1. Definitions and result

Two rigid molecules have centre-of-mass distance r and a fixed relative orientation. Every parameter below except p may depend on the orientation. Limits are taken for r → ∞ at fixed orientation, and f ~ g means f/g → 1. The Morse/long-range potential is

V(r) = D_e (1 − A)²,   A = [u(r)/u_e] exp[−β(r) y(r)],   (1)

y = (r^p − r_e^p)/(r^p + r_e^p),   u = Σ C_m/r^m,   u_e = u(r_e).   (2)

The sum runs over integers from m = n ≥ 1 to m = M, with C_n ≠ 0 and C_m = 0 for absent powers. A positive C_m is attractive. Take D_e, r_e and u_e positive, p a positive integer, and β(r) real and bounded at large r.

At r_e, y = 0 and A = 1, so V has its minimum value 0 there. Since |y| < 1, β is bounded and u → 0, we have A → 0 and V → D_e. The interaction energy, which vanishes at infinity for every orientation, is therefore V − D_e. Define

B = D_e − V,   V₀ = D_e − u + u²/(4D_e),

β∞ = ln(2D_e/u_e),   δ = βy − β∞.

Call u uncontaminated if r^M (B − u) → 0, that is, if B reproduces u through its last power.

Three statements are to be proved.

(i) B/u → 1 if and only if β → β∞.

(ii) If, for some finite b,

(r/r_e)^p (β − β∞) → b,   (3)

then, with a = b − 2β∞,

V = D_e − u + u²/(4D_e) + a C_n r_e^p/r^(n+p) + o(r^(−n−p)).   (4)

(iii) If (3) holds, a ≠ 0 and 2n > M, then u is uncontaminated if and only if p > M − n.

2. First derivation: power series in 1/r

Put z = r_e/r. Assume that β is a convergent power series in z near z = 0, with constant term β_L. For z < 1 the geometric series gives

y = (1 − z^p)/(1 + z^p) = 1 − 2z^p + 2z^(2p) − …   (5)

Multiply out the square in (1) and use 2D_e/u_e = exp(β∞):

V = D_e − u exp(−δ) + u² exp(−2δ)/(4D_e).   (6)

Every factor is a power series in z, so B has an expansion Σ C′_m/r^m. The task is to compare C′_m with C_m.

Leading order. The constant term of δ is β_L − β∞. The second term of (6) starts at z^n and the third at z^(2n). Hence

C′_n = κ C_n,   κ = exp(β∞ − β_L) = (2D_e/u_e) exp(−β_L).   (7)

Thus B/u → κ, and κ = 1 if and only if β_L = β∞. This is (i).

Next order. For a power series, (3) means β = β∞ + b z^p + O(z^(p+1)). Multiplication by (5) gives

δ = (b − 2β∞) z^p + O(z^(p+1)),

exp(−δ) = 1 − a z^p + O(z^(p+1)).

The part b of a comes from β, and the part −2β∞ from y. Insert this in (6):

V = D_e − u + u²/(4D_e) + a z^p u − a z^p u²/(2D_e) + O(z^(n+p+1)).

The term in z^p u² is of order z^(2n+p) and joins the remainder. In a z^p u, all terms of u beyond C_n/r^n join it too. What is left is (4).

Matching coefficients. By (4), B − u consists of two series, one starting at r^(−2n) and, for a ≠ 0, one starting at r^(−n−p). If 2n > M, the first changes no coefficient up to m = M. If also n + p > M, neither does the second, and C′_m = C_m for all m ≤ M. If instead n + p ≤ M, then

C′_(n+p) = C_(n+p) − a C_n r_e^p,   (8)

so a coefficient within the range of u is changed. This is (iii).

3. Second derivation: inversion for the exponent

Here V is treated as known and (1) is solved for βy. No series is used.

Choice of root. Since A → 0, take r so large that |A| < 1 and u has the sign of C_n. With s = √(V/D_e), the non-negative root, (1) gives s = 1 − A, and s → 1. From 1 − s² = B/D_e,

A = 1 − s = B/[D_e(1 + s)].

A has the sign of u, so B/u > 0. Equate this A with the one in (1) and take logarithms:

βy = β∞ − ln(B/u) + ln[(1 + s)/2].   (9)

The last term tends to 0, and y → 1. If B/u → 1, then (9) gives β → β∞. If β → β∞, then (9) gives ln(B/u) → 0. This is (i).

Distance from V₀. Let β → β∞. Write V₀ = D_e s₀², with s₀ = 1 − u/(2D_e). Substituting B = D_e(1 − s)(1 + s) and u = 2D_e(1 − s₀) in (9) gives

δ = ln[(1 − s₀)/(1 − s)].

The numbers 1 − s₀ and 1 − s have the same sign. By the mean value theorem for the logarithm of the modulus, there is a ξ between them with δ = (s − s₀)/ξ. Since V − V₀ = D_e(s + s₀)(s − s₀),

V − V₀ = η u δ,   η = [(s + s₀)/2] [ξ/(1 − s₀)].   (10)

The first bracket tends to 1. The second lies between 1 and

(1 − s)/(1 − s₀) = 2B/[(1 + s)u],

which tends to 1 by (i). Hence η → 1: the error of the exponent, multiplied by u, is asymptotically the error of the potential.

Criterion. By (10), B − u = −u²/(4D_e) − ηuδ. If 2n > M, then r^M u² → 0. Since r^n u → C_n ≠ 0,

u is uncontaminated if and only if r^(M−n) δ → 0.   (11)

Rate of δ. From the definitions,

δ = (β − β∞) y − β∞(1 − y),   1 − y = 2r_e^p/(r^p + r_e^p).

Under (3), therefore, (r/r_e)^p δ → b − 2β∞ = a. Inserting this in (10) gives r^(n+p)(V − V₀) → a C_n r_e^p, which is (ii). For a ≠ 0,

r^(M−n) δ ~ a r_e^p r^(M−n−p),

which tends to 0 if and only if p > M − n. With (11) this is (iii).

4. The quadratic term

In (4), the ratio of the term in a to u²/(4D_e) is asymptotically 4a D_e r_e^p r^(n−p)/C_n. For a ≠ 0 there are three cases.

For p > n, the leading correction to D_e − u is u²/(4D_e).

For p < n, the leading correction is the term in a.

For p = n, both are of order r^(−2n), and they cancel at that order if and only if a = −C_n/(4D_e r_e^n).

In the first case B − u ~ −C_n²/(4D_e r^(2n)). If 2n ≤ M, this contaminates u however large p is made.

5. An angle-dependent model surface

Take two rigid linear rotors as a model of a process-gas pair of the CO₂–H₂ kind. Let θ be the angle between the first rotor and the line of centres, with the other angles fixed, and let P₂ = (3cos²θ − 1)/2. Put

D_e = D₀(1 − d P₂),   C₆ = K(1 + g P₂),

u = C₆/r⁶ + C₈/r⁸,   C₈ = L² C₆,

β = β∞ y + β₀(1 − y).

All parameters are assumed, and the results are the model's: D₀ = 15 meV, d = 0.4, K = 25 eV Å⁶, g = 0.2, L = 3 Å, r_e = 4 Å and β₀ = 0.5.

Here β − β∞ = (β₀ − β∞)(1 − y), so (3) holds with b = 2(β₀ − β∞), and a = 2β₀ − 4β∞. With n = 6 and M = 8, the condition 2n > M is met, and (iii) requires p ≥ 3. For p = 2, (8) gives C′₈/C₈ = 1 − a r_e²/L².

θ | D_e (meV) | C₆ (eV Å⁶) | u_e (meV) | β∞ | a | C′₈/C₈ for p = 2
0 | 9 | 30 | 11.4 | 0.453 | −0.812 | 2.44
π/2 | 18 | 22.5 | 8.58 | 1.43 | −4.73 | 9.42

The limit of β must follow the angle. If one limit β_L is imposed at all θ, (7) gives

C′₆ = 2D_e exp(−β_L) r_e⁶/(1 + L²/r_e²).

C₆ has dropped out, and the tail takes the anisotropy of D_e. The ratio C′₆(π/2)/C′₆(0) is then 2 in place of the intended 0.750, so the sense of the anisotropy is reversed.

With the limit β∞(θ) restored, (10) gives the relative deviation ε = (V − D_e + u)/u in the asymptotic form u/(4D_e) + a(r_e/r)^p. At θ = π/2 and r = 5r_e:

p | ε from (1) | asymptotic form
2 | −0.193 | −0.189
3 | −0.0380 | −0.0379
7 | −5.56 × 10⁻⁵ | −5.56 × 10⁻⁵

For p = 7 the quadratic term leads asymptotically. Its leading part C₆²/(4D_e r¹²) exceeds the modulus of the term in a for r > 4|a|D_e r_e⁷/C₆, which is 248 Å at θ = π/2.

Compared with the share of C₈/r⁸ in u, the deviation |ε| from (1) must fall faster with r if u is to be uncontaminated; the figure shows both at θ = π/2. For p = 2 the deviation stays above that share and becomes parallel to it, whereas for p = 3 it crosses below and keeps falling away. For p = 7 the dip near r = 62r_e marks a change of sign of ε, beyond which the curve approaches u/(4D_e), the contribution of the quadratic term.

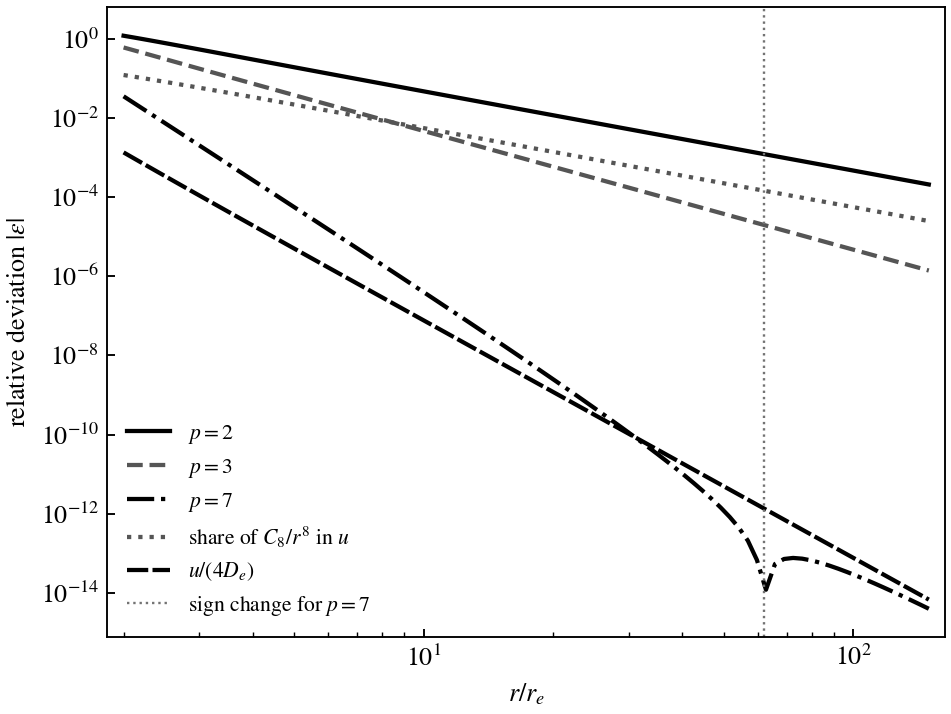

Adding a quadrupole–quadrupole term C₅/r⁵, with u_e still positive, makes n = 5 wherever C₅ ≠ 0. The condition 2n > M still holds, but p = 3 now shifts C₈ by −aC₅r_e³. Since p is common to all orientations, a single orientation with aC₅ ≠ 0 forces p ≥ 4.

6. What each route assumes

Both routes use a fixed orientation, a finite sum u with C_n ≠ 0, and positive D_e and u_e, so that β∞ is real. Both allow either sign of C_n. Both need (3) for (ii), and in addition a ≠ 0 and 2n > M for (iii).

The series route assumes that β is a convergent power series in 1/r. The existence of a limit of β is thus a premise, and the route finds its value. In return it gives the coefficients of the tail, as in (7) and (8).

The inversion route assumes for (i) that β is bounded, which selects the root s = 1 − A. It needs no derivative of β, and the existence of the limit follows from B/u → 1. Its criterion (11) also covers exponents that violate (3). If β − β∞ is asymptotic to a nonzero multiple of r^(−q), with real q between 0 and p, then so is δ, and the condition becomes q > M − n.

Boundedness cannot be dropped from (i). For C_n > 0, choose β at large r so that A = 1 + √(1 − u/D_e), the other root. Then V = D_e − u, although βy = ln(u/u_e) − ln A → −∞.

The premise a ≠ 0 cannot be dropped from (iii). The choice β = β∞/y at large r has b = 2β∞ and a = 0. It makes δ = 0 and V = V₀, so for 2n > M it leaves u uncontaminated for every p.